# The distance law for non-local magnon spin transport

A magnetic insulator fills $0<x<d$ between two metal contacts, an injector at $x=0$ and a detector at $x=d$. We seek the steady spin current that reaches the detector as a function of $d$. At each **Predict**, write down your answer before reading on.

## Conventions and the result

- The temperature $T$ is uniform, and all densities and fluxes depend on the single coordinate $x$.
- Each magnon carries spin $\hbar$, directed opposite to the ordered spin. We take this direction as the polarization and $+x$ as the positive direction of flow. A magnon flux $J$ (number per area and time) then carries the spin current density $j_s=\hbar J$.
- The density $n(x)$ is the excess of magnons over thermal equilibrium. To first order in the magnon chemical potential $\mu$, it is $n=\chi\mu$, which defines $\chi$.
- The injector has a spin accumulation $\mu_s$, the difference between the electrochemical potentials of its two electron spin directions, counted positive when it creates magnons. One spin flip creates or absorbs one magnon, so the injector is in equilibrium with the magnons at $\mu=\mu_s$, that is, at the excess density $n_0=\chi\mu_s$. The detector has zero spin accumulation.
- Excess magnons have a diffusion constant $D$ and a lifetime $\tau$. We define the magnon diffusion length $L_m=\sqrt{D\tau}$ and the reduced distance $\xi=d/L_m$.

The result to be derived holds at fixed $\mu_s$ when both contacts absorb strongly:

$$
j_s(d)=\hbar J_*,\qquad J_*=\frac{D\,n_0}{L_m\sinh(d/L_m)} . \tag{1}
$$

Route 1 obtains it from a differential equation for the density. Route 2 obtains it from the probabilities of single random walks.

## Route 1: a boundary-value problem

### Step 1. Balance the magnons in a slab

Per unit area and time, a slab of thickness $dx$ gains $J(x)-J(x+dx)$ magnons by flow and loses $n\,dx/\tau$ by decay. In the steady state the gain equals the loss, so $dJ/dx=-n/\tau$. We take the flux to obey Fick's law, $J=-D\,dn/dx$.

**Predict.** In what combination do $D$ and $\tau$ enter the equation for $n$?

**Answer.** Eliminating $J$ leaves their product, which is $L_m^2$:

$$
\frac{d^2n}{dx^2}=\frac{n}{L_m^2}. \tag{2}
$$

This equation is of second order and needs two boundary conditions, one from each contact.

### Step 2. Describe the contacts

In linear response, the flux across a contact is proportional to the difference of chemical potential across it. With $n=\chi\mu$, this premise reads

$$
J(0)=v_I\,[\,n_0-n(0)\,],\qquad J(d)=v_D\,n(d). \tag{3}
$$

The coefficients $v_I$ and $v_D$ have the dimension of a velocity. The term $-v_I\,n(0)$ shows that the injector absorbs magnons as well as emitting them. Comparing each coefficient with the diffusion velocity $D/L_m$ defines two dimensionless contact resistances:

$$
r_I=\frac{D}{v_IL_m},\qquad r_D=\frac{D}{v_DL_m}.
$$

**Predict.** What happens to $n(0)$ and $n(d)$ if both velocities grow without bound while the fluxes stay finite?

**Answer.** By Eq. (3), $n(0)\to n_0$ and $n(d)\to0$. A strongly absorbing contact pins the density at its own equilibrium value. We keep the velocities finite for now, so that the calculation yields the condition for this limit.

### Step 3. Solve from the detector backwards

The general solution of Eq. (2) is a combination of $\sinh[(d-x)/L_m]$ and $\cosh[(d-x)/L_m]$.

**Predict.** At $x=d$, which of the two terms carries the flux, and which supplies the density?

**Answer.** There the sinh has zero value and finite slope, so it carries the flux. The cosh has zero slope and finite value, so it supplies the density. The detector condition fixes the ratio of their coefficients at $r_D$:

$$
\begin{aligned}
n(x)&=C\left[\sinh\frac{d-x}{L_m}+r_D\cosh\frac{d-x}{L_m}\right],\\
J(x)&=\frac{DC}{L_m}\left[\cosh\frac{d-x}{L_m}+r_D\sinh\frac{d-x}{L_m}\right].
\end{aligned}
\tag{4}
$$

Indeed $J(d)=DC/L_m$ equals $v_Dn(d)=v_Dr_DC$. The injector condition, rearranged as $n_0=n(0)+J(0)/v_I$, now gives

$$
n_0=C\,[\sinh\xi+r_D\cosh\xi]+r_IC\,[\cosh\xi+r_D\sinh\xi].
$$

Solving for $C$ gives the transmitted flux:

$$
J(d)=\frac{Dn_0/L_m}{(1+r_Ir_D)\sinh\xi+(r_I+r_D)\cosh\xi}. \tag{5}
$$

### Step 4. Let the contacts absorb strongly

For $r_I,r_D\to0$ the denominator of Eq. (5) becomes $\sinh\xi$, and $\hbar J(d)$ becomes Eq. (1). This completes the first derivation.

**Predict.** Are small values of $r_I$ and $r_D$ sufficient at every distance?

**Answer.** They are not. Dividing Eq. (5) by $J_*$ gives the contact factor

$$
F_c=\frac{J(d)}{J_*}=\frac{1}{1+r_Ir_D+(r_I+r_D)\coth\xi}, \tag{6}
$$

and $\coth\xi$ diverges as $\xi\to0$. Strong absorption therefore means $(r_I+r_D)\coth\xi\ll1$. Since $\coth\xi>1$, this condition also makes $r_Ir_D$ small. For $d\ll L_m$ it becomes $d\gg\ell_c$, with the contact length $\ell_c=D(1/v_I+1/v_D)$. As $d\to0$, Eq. (5) tends to the finite flux $Dn_0/\ell_c$.

## Route 2: counting random walks

### Step 1. Set the rules of the walk

Replace the channel by sites $0,1,\dots,N$ with spacing $a$, so that $d=Na$, with $N\ge2$. A magnon hops to each neighbouring site at the rate $w$ and decays at the rate $1/\tau$, without memory of its past. A magnon that steps onto site $0$ (the injector) or site $N$ (the detector) is removed.

The magnons move independently. The equilibrium population, which carries no net flux, can therefore be subtracted, and the walkers counted below are the excess.

Three events compete: a hop to the right, a hop to the left and decay. The probability that the next event is a hop in one specified direction is

$$
q=\frac{w}{2w+1/\tau}<\frac12 .
$$

### Step 2. Advance by one site

Set the contacts aside and consider an infinite chain. Let $u$ be the probability that a walker reaches its right-hand neighbour at some time before it decays. By symmetry, the same $u$ holds for the left-hand neighbour.

**Predict.** What is the probability of reaching a site $m$ steps away?

**Answer.** It is $u^m$. The walker has to reach each intermediate site in turn, and at each first arrival it starts afresh.

Now sort the successful walks by their first event. Either the walker hops right and has arrived, or it hops left and has two sites to gain. Hence

$$
u=q+q\,u^2,\qquad\text{or}\qquad u+\frac1u=2+\frac{1}{w\tau}.
$$

The two roots are positive and have the product 1. A probability cannot exceed 1, so we take the smaller root and write

$$
u=e^{-\kappa},\qquad \cosh\kappa=1+\frac{1}{2w\tau},\qquad\kappa>0. \tag{7}
$$

### Step 3. Let the two contacts compete

Start a walker on site $1$. Let $P_I$ be the probability that it reaches site $0$ before site $N$ and before decaying. Let $P_D$ be the probability that it reaches site $N$ before site $0$ and before decaying. Up to the first arrival at either site, walks in the channel and on the infinite chain obey the same rules. Thus $P_I$ and $P_D$ are also the probabilities of absorption by the two contacts.

**Predict.** Is $P_D$ equal to $u^{N-1}$?

**Answer.** It is smaller, because $u^{N-1}$ includes walks that visit site $0$ on the way, and the injector removes those.

On the infinite chain, a walk that reaches $N$ either gets there before visiting $0$, or visits $0$ first and then gains $N$ sites. The same sorting applies to the walks that reach $0$:

$$
u^{N-1}=P_D+P_I\,u^N,\qquad u=P_I+P_D\,u^N. \tag{8}
$$

Multiply the second equation by $u^N$ and subtract it from the first. This leaves $u^{N-1}-u^{N+1}=P_D(1-u^{2N})$. Dividing by $u^N$ and inserting $u=e^{-\kappa}$ gives $P_D$, and the second equation then gives $P_I$:

$$
P_D=\frac{\sinh\kappa}{\sinh N\kappa},\qquad P_I=\frac{\sinh[(N-1)\kappa]}{\sinh N\kappa}. \tag{9}
$$

**Predict.** If magnons did not decay, what fraction of the walkers would reach the detector?

**Answer.** For $\tau\to\infty$ we have $\kappa\to0$, so $P_D\to1/N$ and $P_I\to1-1/N$. Transmission falls with distance even without decay, because the other walkers return to the injector.

### Step 4. Turn the probability into a flux

The injector holds site $0$ at the excess density $n_0$, which means $n_0a$ magnons per unit area. Each of them hops to site $1$ at the rate $w$. Walkers are therefore launched at the rate $wan_0$ per unit area, and the detector receives

$$
J_N=w\,a\,n_0\,\frac{\sinh\kappa}{\sinh N\kappa}. \tag{10}
$$

### Step 5. Shrink the hop length

A surviving walker on the infinite chain makes on average $2wt$ uncorrelated hops in a time $t$, so its mean square displacement is $2wa^2t$. The definition $\langle x^2\rangle=2Dt$ identifies $D=wa^2$.

With $b=a/L_m$ we have $1/(w\tau)=b^2$. Using $\cosh\kappa=1+2\sinh^2(\kappa/2)$ in Eq. (7) gives

$$
\sinh\frac\kappa2=\frac b2,\qquad \sinh\kappa=b\sqrt{1+\frac{b^2}{4}} .
$$

**Predict.** Let $a\to0$ at fixed $D$, $\tau$ and $d$. The launch rate $wan_0=Dn_0/a$ diverges. Does the detected flux diverge too?

**Answer.** It stays finite, because $\sinh\kappa$ vanishes in proportion to $a$. Equation (10) becomes

$$
J_N=\frac{Dn_0}{L_m}\,\frac{\sqrt{1+b^2/4}}{\sinh N\kappa}.
$$

As $b\to0$, the square root tends to 1 and $N\kappa\to Nb=\xi$. Thus $\hbar J_N$ tends to Eq. (1), which completes the second derivation.

For a finite hop length, the expansion $\kappa=b-b^3/24+\dots$ gives $N\kappa=\xi(1-b^2/24+\dots)$. The lattice factor is then

$$
F_a=\frac{J_N}{J_*}=\sqrt{1+\frac{b^2}{4}}\;\frac{\sinh\xi}{\sinh N\kappa}
=1+\frac{b^2}{24}\,(3+\xi\coth\xi)+O(b^4). \tag{11}
$$

## From $1/d$ to an exponential

**Predict.** In which limit does the lifetime drop out of Eq. (1)?

**Answer.** It drops out at short distance, where $\sinh\xi\to\xi$ cancels the factor $L_m$. At long distance $\sinh\xi\to e^{\xi}/2$. The two limiting forms are

$$
J_{\rm short}=\frac{Dn_0}{d}\quad(d\ll L_m),\qquad
J_{\rm long}=\frac{2Dn_0}{L_m}\,e^{-d/L_m}\quad(d\gg L_m). \tag{12}
$$

The first is the fraction $1/N$ of Route 2 multiplied by the launch rate. The exponential in the second is the limit of $u^N$, the probability of covering the distance $d$ before decaying.

The short form lies above $J_*$ by the factor $\sinh\xi/\xi$, which rises from 1 as $\xi$ grows. The long form lies below $J_*$ by the factor $1/(1-e^{-2\xi})$, which falls towards 1. The two factors are therefore equal at a single point, which we take to define the crossover. It lies at $\xi$ = 0.975, where both factors are 1.17.

The passage from Eq. (1) to the two limits of Eq. (12) is plotted against $\xi$ on logarithmic axes, with the flux in units of $Dn_0/L_m$ at fixed $\mu_s$. The full result $J_*$ follows the straight $1/d$ line at short distance and then bends down to join the exponential. It always lies between the two forms, and at the crossover, $\xi$ = 0.975, it is midway between them on this scale.

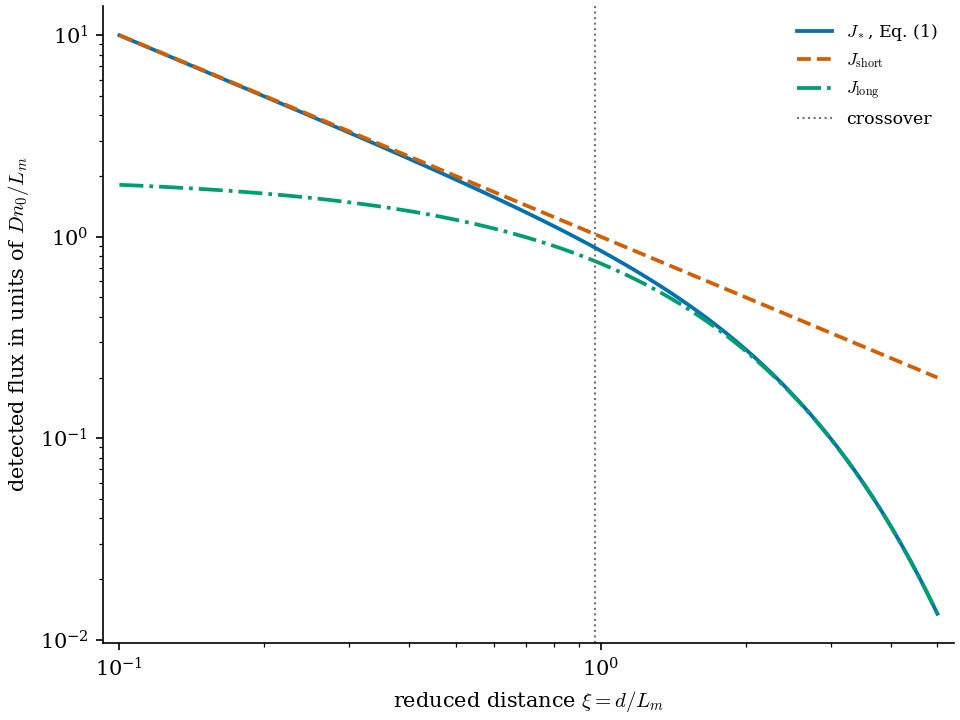

## A model insulator at 10 K

Consider a model magnetic insulator with one magnon branch, $\varepsilon_k=\Delta+Ak^2$, extended over all wave vectors. The assumed parameters are a gap $\Delta$ = 0.2 meV, a stiffness $A$ = 5 meV nm², a diffusion constant $D$ = 1 cm²/s and a lifetime $\tau$ = 1000 ns. All numbers below belong to this model.

Expanding the Bose function as a geometric series and doing the Gaussian integrals gives the total magnon density:

$$
\int\frac{d^3k}{(2\pi)^3}\,\frac{1}{e^{(\varepsilon_k-\mu)/k_BT}-1}
=\left(\frac{k_BT}{4\pi A}\right)^{3/2}\mathrm{Li}_{3/2}\!\left(e^{(\mu-\Delta)/k_BT}\right),
$$

where $\mathrm{Li}_s(z)=\sum_{l\ge1}z^l/l^s$. Its derivative with respect to $\mu$ at $\mu=0$ is

$$
\chi=\frac{1}{k_BT}\left(\frac{k_BT}{4\pi A}\right)^{3/2}\mathrm{Li}_{1/2}\!\left(e^{-\Delta/k_BT}\right).
$$

Take $T$ = 10 K and $\mu_s$ = 0.001 meV, which is less than a hundredth of both $\Delta$ and $k_BT$. Then $n_0$ = 4.22 × 10²¹ m⁻³ and $L_m$ = 10 µm. The prefactor of $1/\sinh\xi$ in the spin current is $\hbar Dn_0/L_m$ = 4.45 × 10⁻¹² J/m².

For Eq. (6), assume $v_I=v_D$ = 1000 m/s, which gives $r_I=r_D$ = 0.010 and $\ell_c$ = 0.20 µm. For Eq. (11), assume a hop length $a$ = 1 µm.

**Predict.** At which end of the table will the contact factor be farthest from 1?

| $d$ (µm) | $J_*$ (m⁻² s⁻¹) | $J_*/J_{\rm short}$ | $J_*/J_{\rm long}$ | $F_c$ | $F_a$ |
|---|---|---|---|---|---|
| 2 | 2.10 × 10²³ | 0.993 | 3.033 | 0.908 | 1.0017 |
| 5 | 8.11 × 10²² | 0.960 | 1.582 | 0.958 | 1.0017 |
| 10 | 3.59 × 10²² | 0.851 | 1.157 | 0.974 | 1.0018 |
| 20 | 1.16 × 10²² | 0.551 | 1.019 | 0.980 | 1.0021 |
| 50 | 5.69 × 10²⁰ | 0.067 | 1.000 | 0.980 | 1.0033 |

**Answer.** It is farthest from 1 at the shortest distance, where $\coth\xi$ is largest. The lattice factor stays within one percent of 1 in every row.

**Predict.** In another channel that obeys Eq. (1), suppose that doubling the distance from 5 µm at fixed $\mu_s$ divides the current by 2.5. What is $L_m$?

**Answer.** The ratio of the two currents is $\sinh2\xi/\sinh\xi=2\cosh\xi$, in which the prefactor cancels. Inverting it gives $\xi$ = 0.693 at the shorter distance, so $L_m$ = 7.21 µm.

## What each route assumes

Both routes assume a steady state in a uniform, one-dimensional channel that ends at the contacts. The temperature is uniform, the response is linear in $\mu_s$, and one diffusion constant and one lifetime describe all excess magnons. The spin accumulation is held at $\mu_s$ in the injector and at zero in the detector while $d$ varies. The remaining premises differ:

| | Route 1 | Route 2 |
|---|---|---|
| Object | A continuous density with a local chemical potential | Independent walkers on a chain |
| Motion | Fick's law, with no model of single paths | Unbiased hops between neighbours, without memory |
| Loss | The local sink $n/\tau$ | Decay of each walker at the rate $1/\tau$ |
| Injector | Linear exchange with velocity $v_I$ | A fixed launch rate and removal of returning walkers |
| Detector | Linear absorption with velocity $v_D$ | Removal at first arrival |
| Condition for Eq. (1) | $(r_I+r_D)\coth\xi\ll1$ | $b^2(3+\xi\coth\xi)/24\ll1$ |

Route 1 assumes the continuum and reaches strong absorption as a limit. Route 2 assumes complete absorption and reaches the continuum as a limit.

**Predict.** Does the law survive if the injected flux $J(0)$ is held fixed in place of $\mu_s$?

**Answer.** It does not. Equation (4) with $r_D=0$ gives $J(d)=J(0)/\cosh\xi$, which tends to a constant at short distance. At fixed $\mu_s$ and with strongly absorbing contacts, the injected flux is $J(0)=(Dn_0/L_m)\coth\xi$. The $1/d$ regime thus arises because a shorter channel draws more flux from the injector.

**Predict.** Does a current proportional to $1/\sinh\xi$ prove that the contacts absorb strongly?

**Answer.** It does not. For weak contacts, with $(1/r_I+1/r_D)\coth\xi\ll1$, the term $r_Ir_D\sinh\xi$ dominates the denominator of Eq. (5), and

$$
J(d)\to\frac{v_Iv_D\,n_0L_m}{D\sinh\xi}.
$$

This flux has the same dependence on $d$ as Eq. (1), but it is proportional to $v_Iv_D$. Strong absorption is the limit in which both contact velocities drop out and the prefactor is $Dn_0/L_m$.